\section*{Washout of a buried step: is there a one-mode model with the same fourth-power law?}

I am growing a silicon layer from SiHCl$_3$ at 1100 $^\circ$C on Si(111). The wafer carries an alignment mark whose edge is a step of height $d=$ 200 nm. For small-slope smoothing by surface diffusion, $h_t=V_0-Kh_{xxxx}$, I have been given two statements. The slope at the centre of an initially sharp step is $d\,\Gamma(5/4)/[\pi(Kt)^{1/4}]$, and it falls to a smallest usable value $s_{\min}$ after a grown thickness $(V_0/K)[d\,\Gamma(5/4)/(\pi s_{\min})]^4$.

A single Fourier mode decays exponentially, so I do not see where a fourth power comes from. Is there a model with one mode, or a few, that shows this law exactly and can be solved by hand? And what does the gamma function stand for?

\section*{Answer}

Yes. One sinusoidal mode is enough for the fourth power, provided you ask for the mark width that survives longest. Its thickness law is the one you quote, with $\Gamma(5/4)^4$ replaced by $4/e$. Adding harmonics and moving the edges apart turns that number into $\Gamma(5/4)^4$.

\subsection*{Premises}

Let $h(x,t)$ be the surface height, uniform along the edge. Surface diffusion carries a volume current $J=Kh_{xxx}$ per unit edge length, driven by the gradient of curvature. Volume conservation with a uniform growth rate $V_0$ gives
\begin{equation}
h_t=V_0-J_x=V_0-Kh_{xxxx}.
\label{eq:motion}
\end{equation}
I take $K$ and $V_0$ constant, and independent of slope and direction. The grown thickness is $H=V_0t$. Orientation, temperature and gas enter this model through $V_0$ and $K$.

For numbers I use a model layer with assumed $V_0=$ 15 nm/s, assumed $K=$ 2 × 10⁸ nm$^4$/s and an assumed detection limit $s_{\min}=$ 0.1. The thicknesses below are therefore those of the model.

\subsection*{The one-mode model}

Replace the single edge by a grating of ridges and trenches, each of width $L$, with height difference $d$. Measured from its mean, the height is $+d/2$ for $0<x<L$ and $-d/2$ for $-L<x<0$, repeated with period $2L$. There is an upward edge at $x=0$. The first sine coefficient of this square profile is
\begin{equation}
\frac{2}{L}\int_0^L\frac d2\,\sin\frac{\pi x}{L}\,dx=\frac{2d}{\pi}.
\end{equation}
Keep this mode and drop the others. Four $x$-derivatives of the sine give the factor $(\pi/L)^4$, so the solution of \eqref{eq:motion} is
\begin{equation}
h=V_0t+\frac{2d}{\pi}\,e^{-K(\pi/L)^4t}\sin\frac{\pi x}{L},
\end{equation}
and the slope at the edge centre is
\begin{equation}
S_1(t)=h_x(0,t)=\frac{2d}{L}\,e^{-K(\pi/L)^4t}.
\label{eq:one}
\end{equation}
If $L<2d/s_{\min}$, this slope starts above $s_{\min}$. Setting $S_1=s_{\min}$ and multiplying the time by $V_0$ gives the washout thickness
\begin{equation}
H_1(L)=\frac{V_0}{K}\,\frac{L^4}{\pi^4}\,\ln\frac{2d}{Ls_{\min}}.
\label{eq:H1}
\end{equation}
At fixed $L$ this depends on $d/s_{\min}$ through a logarithm. That is the exponential decay you had in mind.

Now let $L$ vary. A narrow mark has a large wavenumber and decays fast. A wide one has a small initial slope in this mode. The derivative
\begin{equation}
\frac{dH_1}{dL}=\frac{V_0}{K}\,\frac{L^3}{\pi^4}\left(4\ln\frac{2d}{Ls_{\min}}-1\right)
\end{equation}
changes from positive to negative where the logarithm equals $1/4$. The longest-lived width and its washout thickness are thus
\begin{equation}
L_*=2e^{-1/4}\,\frac{d}{s_{\min}},\qquad
H_*=\frac{V_0}{K}\,\frac4e\left(\frac{d}{\pi s_{\min}}\right)^4 .
\label{eq:star}
\end{equation}
This is an exact fourth-power law from one mode. The length $L$ has been eliminated in favour of $d/s_{\min}$, and the factor $L^4$ in \eqref{eq:H1} supplies the power.

Eliminating $L$ turns the logarithmic laws \eqref{eq:H1} into their common upper envelope $H_*$, plotted here against the step height $d$ for $V_0=$ 15 nm/s, $K=$ 2 × 10⁸ nm$^4$/s and $s_{\min}=$ 0.1. Each curve of fixed $L$ touches the fourth-power curve once, at the step height for which that width lasts longest, and lies below it everywhere else. Zero thickness means that the initial slope of the mode does not exceed $s_{\min}$.

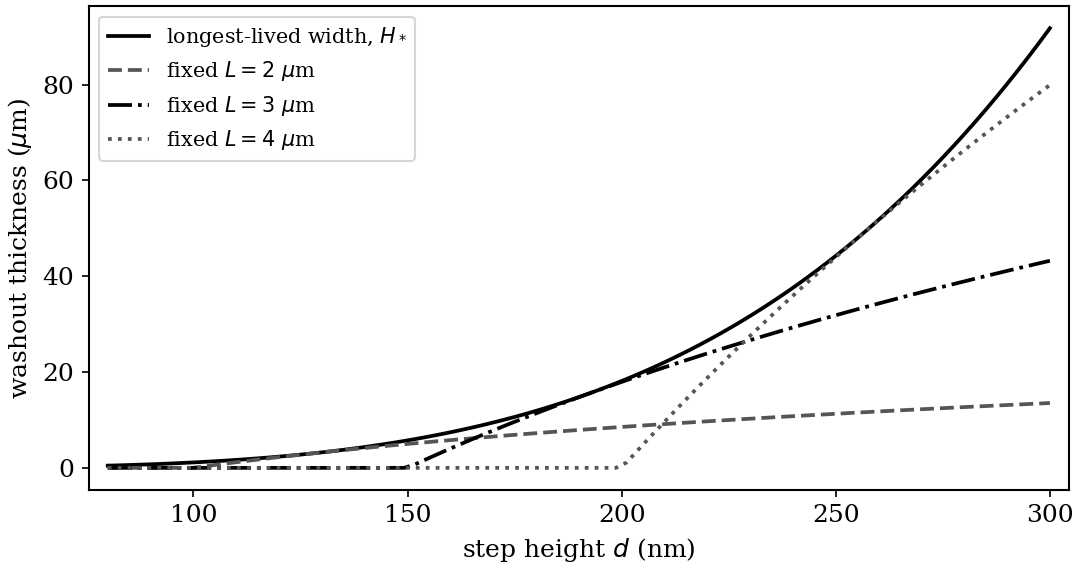

With the numbers above, $L_*=$ 3.12 $\mu$m and $H_*=$ 18.1 $\mu$m. The initial slope of this mode is $2d/L_*=e^{1/4}s_{\min}=$ 0.128, which is also its largest slope at any place or later time.

\subsection*{The isolated sharp step}

For one step, $h(x,0)$ jumps by $d$ at $x=0$, so $h_x(x,0)=d\,\delta(x)$. All wavenumbers then enter with equal weight, and each decays by its own factor:
\begin{equation}
h_x(x,t)=\frac{d}{2\pi}\int_{-\infty}^{\infty}e^{ikx-Kk^4t}\,dk .
\label{eq:iso}
\end{equation}
The decay factors are positive, so $|h_x(x,t)|\le h_x(0,t)$ and the centre is the steepest point. There, with $q=k(Kt)^{1/4}$,
\begin{equation}
S(t)=\frac{d}{\pi(Kt)^{1/4}}\int_0^\infty e^{-q^4}dq
=\frac{d\,\Gamma(5/4)}{\pi(Kt)^{1/4}} .
\label{eq:S}
\end{equation}
The last step uses $v=q^4$, which turns the integral into $\tfrac14\Gamma(1/4)=\Gamma(5/4)$. So the gamma function is the summed weight of the modes that have not yet decayed, in units of $(Kt)^{-1/4}$. Setting $S=s_{\min}$ gives
\begin{equation}
H=\frac{V_0}{K}\left[\frac{d\,\Gamma(5/4)}{\pi s_{\min}}\right]^4,
\label{eq:H}
\end{equation}
as you were told. For the model layer $H=$ 8.32 $\mu$m. Halving the step height divides this thickness by 16.

Equation \eqref{eq:S} is the solution of the linear equation from $t=0$ onward, including the start, where its slope is unbounded. By \eqref{eq:S}, the slope exceeds 1 during a fraction $s_{\min}^4$ of the washout thickness, here the first 0.832 nm. Applying the linear equation there as well is a premise of \eqref{eq:H}.

\subsection*{From one mode to the isolated step}

Both laws have the form
\begin{equation}
H=\frac{V_0}{K}\left(\frac{C\,d}{\pi s_{\min}}\right)^4,
\label{eq:C}
\end{equation}
with $C=\sqrt2\,e^{-1/4}=$ 1.1014 for the one-mode model and $C=\Gamma(5/4)=$ 0.9064 for the isolated step. The ratio of the two thicknesses is 2.18.

To connect them, put harmonics back into the grating. The square profile contains the odd harmonics $n=1,3,5,\dots$ with amplitudes $2d/(n\pi)$. Differentiation multiplies each by $n\pi/L$, so every one contributes the same initial slope $2d/L$ at $x=0$. With the first $N$ of them,
\begin{equation}
S_N(t)=\frac{2d}{L}\sum_{j=1}^{N}e^{-K[(2j-1)\pi/L]^4t}.
\label{eq:N}
\end{equation}
Measure the width by the diffusion length reached at washout, $L=m\sqrt2\,\pi(Kt)^{1/4}$. The one-mode optimum \eqref{eq:star} is $m=1$. Inserting this width in \eqref{eq:N} and setting $S_N=s_{\min}$ gives \eqref{eq:C} with
\begin{equation}
C=\frac{\sqrt2}{m}\sum_{j=1}^{N}\exp\left[-\frac{(2j-1)^4}{4m^4}\right],
\qquad L=m\sqrt2\,C\,\frac{d}{s_{\min}} .
\label{eq:CN}
\end{equation}
At fixed $m$ and $N$, $C$ is a pure number, so each of these finite models obeys the fourth-power law exactly when its width is scaled with $d/s_{\min}$. For the model layer:

\begin{center}
\begin{tabular}{lcccc}
model & $m$ & $L$ ($\mu$m) & $C$ & $H$ ($\mu$m)\\
\hline
1 mode & 1 & 3.12 & 1.1014 & 18.1\\
2 modes & 2 & 5.07 & 0.8956 & 7.93\\
5 modes & 4 & 10.3 & 0.9064 & 8.31\\
isolated step & $\infty$ & $\infty$ & 0.9064 & 8.32
\end{tabular}
\end{center}

The five-mode coefficient agrees with $\Gamma(5/4)$ to a relative difference below $10^{-4}$. The limit can be read from \eqref{eq:CN}. With all harmonics kept, the sum is a midpoint sum for $\int_0^\infty e^{-q^4}dq$ with nodes $q_j=(2j-1)/(\sqrt2\,m)$ and spacing $\sqrt2/m$. The integrand is decreasing and integrable, so the sum tends to $\Gamma(5/4)$ as $m\to\infty$. The one-mode model is the same quadrature with a single node.

\subsection*{Why the one-mode grating lasts longer}

The dropped harmonics are not the cause. At $m=1$ the ratio of the third harmonic's slope to the first's is $e^{-(3^4-1)/4}=e^{-20}$. The cause is the neighbouring edges. Write the isolated-step slope \eqref{eq:iso} as
\begin{equation}
h_x=\frac{d}{(Kt)^{1/4}}\,g(\xi),\qquad
g(\xi)=\frac1\pi\int_0^\infty\cos(q\xi)\,e^{-q^4}dq,\qquad
\xi=\frac{x}{(Kt)^{1/4}} .
\end{equation}
The full grating is a row of such edges with alternating sign, so its slope at $x=0$ is
\begin{equation}
\frac{d}{(Kt)^{1/4}}\left[g(0)+2\sum_{j=1}^{\infty}(-1)^j\,g\!\left(jm\sqrt2\,\pi\right)\right].
\end{equation}
At $m=1$ the nearest edges sit where $g=$ −0.0294, a negative lobe. They step downward, so together they add $-2g=$ 0.0588 to the central value $g(0)=$ 0.289. At washout the mark is therefore steeper than an isolated edge of the same age. At $m=2$ the nearest edges sit where $g=$ 0.00172, which is positive. They now reduce the slope, and the second row of the table lies below the isolated step.

\subsection*{Where the exponential went}

With fixed $L$ and finite $N$, \eqref{eq:N} is bounded by $N(2d/L)e^{-K(\pi/L)^4t}$, which falls faster than any power of $t$ at long times. A fixed finite set of modes therefore cannot follow $t^{-1/4}$ for all times. The isolated step has no width $L$. Its spectrum is flat, and the surviving wavenumbers scale as $(Kt)^{-1/4}$. In the one-mode model, choosing the longest-lived width does the same job by hand: it sets $\pi/L_*=(4Kt)^{-1/4}$ at washout. That shared scaling gives the fourth power, while the arrangement of the edges sets the coefficient: $4/e$ for the longest-lived single mode and $\Gamma(5/4)^4$ for one sharp step.